Three-halves law for sputter leakage from the high-energy edge

In the removal step of ion-driven atomic layer etching, ions are meant to take off a modified surface layer and leave the bare material beneath it in place. Sputter leakage is the removal of that bare material by ions whose energy exceeds its sputter threshold. This page derives the leakage for an ion energy that oscillates sinusoidally over a full width W, when the upper edge of the energy distribution lies a distance d above the threshold Eb. For small d the mean number of atoms sputtered per ion is

Ȳ ≈ [2/(3π)] A d^(3/2)/√(Eb W),

where A is the coefficient of the square-root yield law stated below. We obtain the energy distribution, average the yield over it, and bound the error of the three-halves law from both sides. We then turn the law into a limit on the ion energy in an etch cycle and evaluate it for a model of Ar⁺ on bare Si.

1. Premises and notation

Premise 1 (ion energy). Ions of one species arrive at a fixed angle of incidence. An ion that arrives at time t has the kinetic energy

E(θ) = E₀ + (W/2) cos θ,   θ = ωt.   (1)

Here E₀ is the mean energy and ω is the angular frequency of the modulation. The width W is the full, peak-to-peak width of the energy with which the ions reach the surface, so the amplitude is W/2. The edges of the distribution are Emax = E₀ + W/2 and Emin = E₀ − W/2.

Premise 2 (ion flux). The flux J, the number of ions arriving per unit area and time, is constant, and the exposure covers a whole number of periods. The arrival phase θ of an ion picked at random is therefore uniformly distributed between −π and π.

Premise 3 (yield). The yield Y is the mean number of atoms removed from the bare surface per incident ion of energy E. It is

Y(E) = A(√E − √Eb) for E > Eb,
Y(E) = 0 for E ≤ Eb.   (2)

The threshold Eb and the coefficient A are positive constants for the given ion, surface and angle. Since Y is a pure number, A has the dimension of energy^(−1/2).

Premise 4 (independent impacts). Each ion acts independently of the others, sputtered atoms do not return, and bombardment leaves A and Eb unchanged. The yields of the individual ions then add, and the mean yield per incident ion is the phase average

Ȳ = (1/2π) ∫ Y(E(θ)) dθ, θ from −π to π.   (3)

This average counts all incident ions, including those below threshold.

Premise 5 (position of the edge). The overshoot of the upper edge is

d = Emax − Eb = E₀ + W/2 − Eb.   (4)

We take 0 < d < W ≤ Eb. The condition 0 < d < W places the threshold inside the distribution. The condition W ≤ Eb keeps the lowest energy, Emin = Eb + d − W, positive however small d becomes. For d ≤ 0 no ion exceeds the threshold, and (2) and (3) give Ȳ = 0.

The limit of small d is taken at fixed W and Eb, which means that the whole distribution is shifted by changing E₀. Two dimensionless ratios measure the overshoot:

ε = d/Eb,   η = d/W.

By Premise 5 they satisfy 0 < ε ≤ η < 1.

2. The energy distribution seen from its upper edge

The ions that sputter are those closest to the upper edge, so we measure energy downward from that edge. Define the depth u = Emax − E, which runs from 0 to W. Inserting (1) and using 1 − cos θ = 2 sin²(θ/2) gives

u = (W/2)(1 − cos θ) = W sin²(θ/2).   (5)

The depth is an even function of θ and rises monotonically as |θ| goes from 0 to π. The ions with a depth smaller than a given u are thus those with |θ| < 2 arcsin √(u/W). This interval of phase has the length 4 arcsin √(u/W). By Premise 2 the fraction of ions in it is its length divided by 2π:

F(u) = (2/π) arcsin √(u/W).   (6)

We have F(0) = 0 and F(W) = 1, so the distribution is normalised. Its density is the derivative of F. The chain rule gives

p(u) = (2/π) · 1/√(1 − u/W) · 1/[2√(uW)],

which simplifies to

p(u) = 1/[π √(u(W − u))].   (7)

Since u = Emax − E and W − u = E − Emin, the density diverges at both edges as the inverse square root of the distance from the edge. The edges are the turning points of the cosine. There the energy is stationary in time, and a given small interval of energy collects ions from a long interval of phase. The divergence is integrable, because (6) is finite.

An ion is above threshold when u < d. The fraction of such ions is

P = F(d) = (2/π) arcsin √η.   (8)

Because arcsin x divided by x tends to 1 as x tends to 0, this fraction behaves as P ≈ (2/π)√(d/W) for small overshoot.

3. The mean yield as an integral

An ion at depth u has the energy Eb + d − u, so its excess over the threshold is d − u. By (5) the excess is positive for |θ| < θc, where θc = 2 arcsin √η. Outside this interval the yield vanishes. Inside it the integrand of (3) is even in θ, so we may integrate over positive phases and double the result:

Ȳ = (A/π) ∫ [√(Eb + d − W sin²(θ/2)) − √Eb] dθ, θ from 0 to θc.   (9)

Now change the variable from θ to u. On this interval (6) reads F = θ/π, so dθ/π = p(u) du, and the limits become 0 and d:

Ȳ = (A/π) ∫ [√(Eb + d − u) − √Eb] / √(u(W − u)) du, u from 0 to d.   (10)

Equations (9) and (10) are the same quantity. The first has a smooth integrand and serves for the numerical values in Section 8. The second separates the yield from the density, and we use it to extract the dependence on d.

4. Taking out the power of d

Step 1: the yield near threshold. For an excess x ≥ 0, multiply and divide the difference of square roots by their sum:

√(Eb + x) − √Eb = x/[√(Eb + x) + √Eb] = [x/(2√Eb)] h(x/Eb),   (11)

where

h(z) = 2/[1 + √(1 + z)].

Since h(0) = 1, the yield starts linearly in the excess, with slope A/(2√Eb). The factor h carries the curvature of the yield law.

Step 2: the density near the edge. Taking W out of the square root in (7) gives

p(u) = k(u/W)/[π √(Wu)],   with k(y) = 1/√(1 − y).

Since k(0) = 1, the density near the edge is 1/[π √(Wu)]. The factor k carries the departure from this pure inverse square root.

Step 3: scaling. Put u = sd, so that s runs from 0 at the upper edge to 1 at the threshold. The excess becomes (1 − s)d, the argument of h becomes ε(1 − s), and the argument of k becomes ηs. The excess supplies one factor of d, the differential du supplies another, and 1/√u supplies d^(−1/2). Together they give d^(3/2), and (10) becomes

Ȳ = A d^(3/2)/[2π √(Eb W)] · ∫ (1 − s) s^(−1/2) h(ε(1 − s)) k(ηs) ds.   (12)

Here and below, integrals over s run from 0 to 1.

Step 4: the numerical factor. With h and k replaced by 1, the integral in (12) is elementary:

∫ (1 − s) s^(−1/2) ds = ∫ s^(−1/2) ds − ∫ s^(1/2) ds = 2 − 2/3 = 4/3.   (13)

The function w(s) = (3/4)(1 − s) s^(−1/2) is therefore non-negative and integrates to 1. We write ⟨g⟩ = ∫ w(s) g(s) ds for the average of a function g with this weight. The integral in (12) is then 4/3 times the average of hk, and since (4/3)/2 = 2/3, we obtain

Ȳ = Ȳ₀ R,   with Ȳ₀ = [2/(3π)] A d^(3/2)/√(Eb W),   (14)

R = ⟨h(ε(1 − s)) k(ηs)⟩.   (15)

Each of these steps is an identity, so (14) holds throughout the range of Premise 5. The correction factor R depends on the energies through the two ratios ε and η and is independent of A. It remains to show that R tends to 1 and to find how fast it does so.

5. Bounds on the correction factor, and the limit

We need two averages. They follow from the same power integrals as (13):

⟨s⟩ = (3/4)(2/3 − 2/5) = 1/5,   ⟨1 − s⟩ = 4/5.   (16)

Bounds on h. For z ≥ 0 write q = √(1 + z), so that q ≥ 1 and z = q² − 1. Then

1 − h(z) = (q − 1)/(q + 1) = z/(q + 1)².

The right side is non-negative, and its denominator is at least 4. Hence

1 − z/4 ≤ h(z) ≤ 1.   (17)

Bounds on k. For 0 ≤ y < 1 the function k rises from k(0) = 1. Its second derivative, (3/4)(1 − y)^(−5/2), is positive, so k is convex and lies below its chord between y = 0 and y = η. At the point y = ηs this gives

1 ≤ k(ηs) ≤ 1 + s[1/√(1 − η) − 1].   (18)

Lower bound on R. Because h is positive and k is at least 1, the product hk is at least h. By (17) it is therefore at least 1 − ε(1 − s)/4. Averaging with a non-negative weight preserves an inequality, and (16) gives R ≥ 1 − (ε/4)(4/5) = 1 − ε/5.

Upper bound on R. Because k is positive and h is at most 1, the product hk is at most k. It is therefore at most the right side of (18), whose average follows by replacing s with 1/5.

The two bounds together read

1 − ε/5 ≤ R ≤ 1 + (1/5)[1/√(1 − η) − 1].   (19)

As d tends to 0 at fixed W and Eb, both ε and η tend to 0, and both bounds tend to 1. Thus R tends to 1, which proves the three-halves law:

Ȳ ≈ [2/(3π)] A d^(3/2)/√(Eb W)   for d ≪ W ≤ Eb.   (20)

The sign ≈ means that the ratio of the two sides tends to 1 as d tends to 0. At finite d, the inequality (19) states how far the ratio can be from 1. Take, for example, d ≤ W/4. Then ε ≤ η ≤ 1/4, so the lower bound is at least 1 − 1/20. The upper bound increases with η and is at most 1.031. Under Premises 1 to 5, the mean yield therefore differs from Ȳ₀ by at most one twentieth of Ȳ₀ whenever the overshoot is no more than a quarter of the width.

The first correction follows from the Taylor expansions h(z) = 1 − z/4 + O(z²) and k(y) = 1 + y/2 + O(y²). Their product is

h(ε(1 − s)) k(ηs) = 1 − ε(1 − s)/4 + ηs/2 + O(η²).

We have used ε ≤ η to collect all second-order terms in O(η²). The remainder is uniform in s, because h and k have bounded second derivatives as long as η stays below a fixed number smaller than 1. We may thus average term by term, and (16) gives

R = 1 − d/(5Eb) + d/(10W) + O(η²).   (21)

The negative term comes from the yield, which bends below its initial tangent. The positive term comes from the density, which lies above its inverse-square-root edge form. The sum of the two is negative for W > Eb/2, zero for W = Eb/2 and positive for W < Eb/2.

6. Where the exponent comes from

The law can be split into the number of ions that sputter and the yield of each. By (8), the fraction above threshold is (2/π)√(d/W) to leading order. Dividing the edge density 1/[π √(Wu)] by this fraction gives the density of depths among those ions, 1/[2√(ud)] for 0 < u < d. Multiplying by u and integrating gives their mean depth, d/3. Their mean excess over threshold is therefore 2d/3. By (11), each unit of excess yields A/(2√Eb) atoms, so

Ȳ₀ = [(2/π)√(d/W)] · [2d/3] · [A/(2√Eb)].   (22)

The product reproduces (14). One half of a power of d comes from the growing number of ions above threshold, and one whole power comes from their growing excess.

The square root in the number of ions follows from the parabolic shape of the waveform at its maximum. To show this, replace (1) by any positive, periodic, twice continuously differentiable energy E(θ) with a single highest point per period. Place that point at θ = 0, and let the second derivative there be −κ with κ > 0. Keep Premises 2 to 4, and again vary d by shifting the waveform as a whole.

Near the maximum the excess is d − κθ²/2, up to terms that vanish faster than θ². For small d the phases above threshold shrink to |θ| < θ₁, with θ₁ = √(2d/κ) to leading order. On this interval the omitted terms vanish faster than d, and h tends to 1. The integral of the parabolic excess from −θ₁ to θ₁ is

2θ₁d − κθ₁³/3 = (4/3) θ₁ d,

where we have used κθ₁² = 2d. Multiplying by the slope A/(2√Eb) and by the factor 1/(2π) of the phase average gives

Ȳ ≈ A √(2/κ) d^(3/2)/(3π √Eb).   (23)

For the sinusoid (1) the curvature is κ = W/2, so √(2/κ) = 2/√W, and (23) returns (20). The width thus enters the leading term through the curvature of the waveform at its maximum. Two such waveforms with the same overshoot and the same curvature have the same leading leakage, whatever their shapes at lower energy.

An edge of a different shape gives a different exponent. Compare two other distributions with the same upper edge Eb + d. For a monoenergetic beam at that energy, (11) gives the leading term

Ymono = A d/(2√Eb).

For a flat distribution of width W the density is 1/W. The integral of the excess d − u from 0 to d is d²/2, so the leading term is

Yflat = A d²/(4W √Eb).

Dividing Ȳ₀ by each of them gives

Ȳ₀/Ymono = [4/(3π)] √(d/W),   Ȳ₀/Yflat = [8/(3π)] √(W/d).   (24)

For small d the sinusoidal distribution therefore leaks less than a beam placed at its upper edge, and more than a flat distribution with the same edges.

A beam placed at the mean energy behaves differently again. For 0 < d < W/2, equation (4) gives E₀ < Eb, so Y(E₀) = 0, while the integral (9) is positive. Leakage begins when the upper edge crosses the threshold, which happens at the mean energy E₀ = Eb − W/2.

7. Leakage in an etch cycle

Let the ion step last a time τ, so that it delivers Jτ ions per unit area. Applied to a bare surface, it removes

β = JτȲ   (25)

atoms per unit area. To relate β to a full cycle we add one premise.

Premise 6 (cycle). The modification step alone removes nothing. It converts a surface layer that contains N substrate atoms per unit area, and the following ion step removes this layer completely. Unmodified material is sputtered according to (2) where and when it is uncovered, and it is protected while it is covered.

Write EPC for the etch per cycle, counted in substrate atoms per unit area. Each part of the surface is uncovered for some time between 0 and τ, so the unmodified material lost in a cycle lies between 0 and β. Hence N ≤ EPC ≤ N + β.

We define the synergy as S = (EPC − α − β)/EPC, where α and β are the amounts removed by the modification step alone and by the ion step alone. Premise 6 sets α = 0, so S = 1 − β/EPC. This expression increases with EPC, and inserting the two limits of EPC gives

1 − β/N ≤ S ≤ N/(N + β).   (26)

Now choose a tolerance λ and require β ≤ λN. By (26) this guarantees S ≥ 1 − λ. By (25) it is the same as requiring that Ȳ not exceed

Ytol = λN/(Jτ).

Raising d at fixed W raises the energy at every phase, and the yield (2) increases with energy above threshold. The mean yield is thus an increasing function of d, and the requirement is an upper limit on the overshoot. Setting Ȳ₀ = Ytol in (14) and solving for d gives this limit to leading order:

d₀ = [(3π/2) √(Eb W) Ytol/A]^(2/3).   (27)

Equation (27) applies when d₀ ≪ W. At d = d₀ the mean yield is R·Ytol, so (19) also bounds the amount by which the tolerance is missed or undercut. By (4), the corresponding mean ion energy is Eb − W/2 + d₀.

Three scalings follow. Doubling the overshoot multiplies Ȳ₀ by 2√2. At fixed λ and N, the allowed overshoot falls with the ion dose as (Jτ)^(−2/3), so eight times the dose leaves a quarter of the overshoot. Finally, the allowed overshoot grows with the width as W^(1/3), whereas the mean energy at which leakage begins falls linearly, by half of any increase in W.

8. Numerical illustration: Ar⁺ on bare Si

Consider Ar⁺ ions on a bare Si surface, with a sinusoidal energy modulation of full width W = 20 eV. We describe the surface by the yield law (2) with an assumed threshold Eb = 30 eV and an assumed coefficient A = 0.03 eV^(−1/2). For the cycle we assume an ion flux J = 10¹⁶ cm⁻² s⁻¹ and a modified layer of N = 10¹⁵ Si atoms per cm², and we take an ion step of τ = 5 s. The results below belong to the model with these assumed parameters and are not measured properties of silicon.

Let the upper edge exceed the threshold by d = 2 eV. The distribution then extends from 12 eV to 32 eV. Its mean, E₀ = 22 eV, lies 8.0 eV below the threshold, so a monoenergetic beam at the mean energy would sputter nothing. The two small ratios are ε = 0.0667 and η = 0.100, and Premise 5 is met.

By (8), a fraction P = 0.205 of the ions is above threshold. The three factors in (22) are the leading-order fraction 0.201, the mean excess 1.33 eV and the slope 0.00274 eV⁻¹. Their product is the three-halves estimate

Ȳ₀ = 7.351 × 10⁻⁴ atoms per ion.

The bounds (19) place the correction factor between 0.9867 and 1.0108, and the first-order formula (21) gives 0.9967. Numerical integration of (9) gives

Ȳ = 7.331 × 10⁻⁴ atoms per ion,

which corresponds to R = 0.9973. This is below 1, in agreement with the sign that (21) gives for W > Eb/2. By (24), the leading leakage is 0.134 times that of a monoenergetic beam at the upper edge and 2.68 times that of a flat distribution with the same edges.

Compared with a beam at its upper edge and a flat distribution with the same edges, the sinusoidal distribution leaks less than the first and more than the second, and both gaps widen as the overshoot shrinks. The figure shows the integral (9) and the leading terms Ȳ₀, Ymono and Yflat against d on logarithmic axes, at fixed W = 20 eV, Eb = 30 eV and A = 0.03 eV^(−1/2). The three leading terms are straight lines of slope 3/2, 1 and 2, respectively, and on this scale the integral cannot be told apart from the three-halves law.

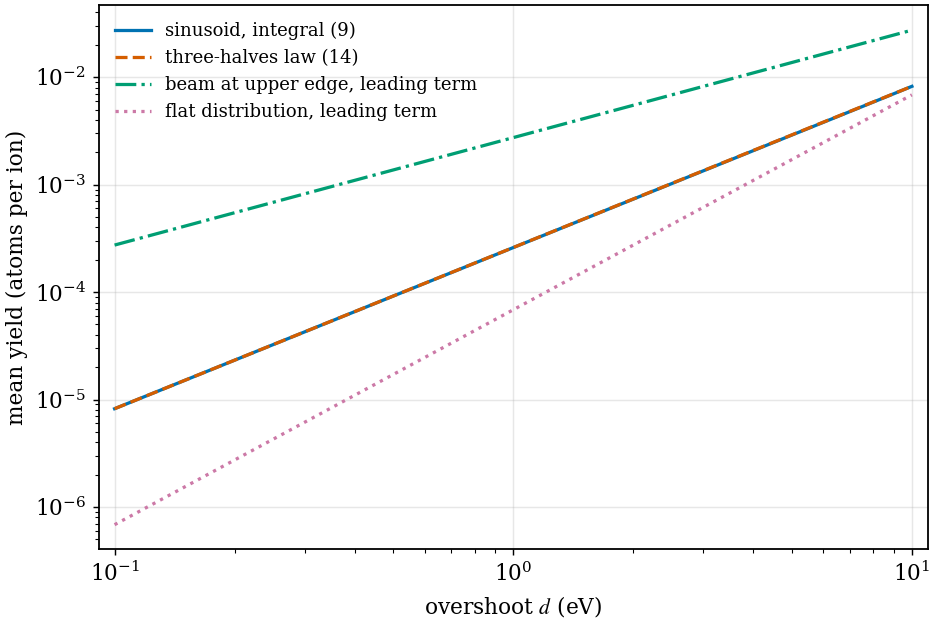

The table shows the same model as the distribution is shifted at fixed width. Yields are in atoms per ion, and the last two columns are the bounds (19).

d (eV) | Ȳ₀ from (14) | Ȳ from (9) | R | lower bound | upper bound
0.5 | 9.189 × 10⁻⁵ | 9.182 × 10⁻⁵ | 0.9992 | 0.9967 | 1.0025
1.0 | 2.599 × 10⁻⁴ | 2.595 × 10⁻⁴ | 0.9985 | 0.9933 | 1.0052
2.0 | 7.351 × 10⁻⁴ | 7.331 × 10⁻⁴ | 0.9973 | 0.9867 | 1.0108
4.0 | 0.002079 | 0.002070 | 0.9958 | 0.9733 | 1.0236
8.0 | 0.005881 | 0.005862 | 0.9968 | 0.9467 | 1.0582

From the first row to the last, the mean yield grows by a factor of 63.8. In every row of this table R lies between its bounds, is closer to 1 than either of them, and differs from 1 by less than one percent.

Return to d = 2 eV. The ion step delivers Jτ = 5.0 × 10¹⁶ ions per cm². With the integrated value of Ȳ, equation (25) gives a leakage of β = 3.67 × 10¹³ atoms per cm², which is 3.67 % of the modified layer. By (26), the synergy lies between 96.33 % and 96.46 %.

To guarantee a synergy of at least 99 %, choose λ = 1 %. The tolerated mean yield is then Ytol = 2.0 × 10⁻⁴ atoms per ion, and (27) gives an allowed overshoot of d₀ = 0.840 eV. Integrating (9) at this overshoot gives β/N = 0.999 %, which meets the tolerance. In this model the upper edge may therefore rise to 30.84 eV. The mean ion energy may rise to 20.84 eV, compared with 20.00 eV at the onset of leakage.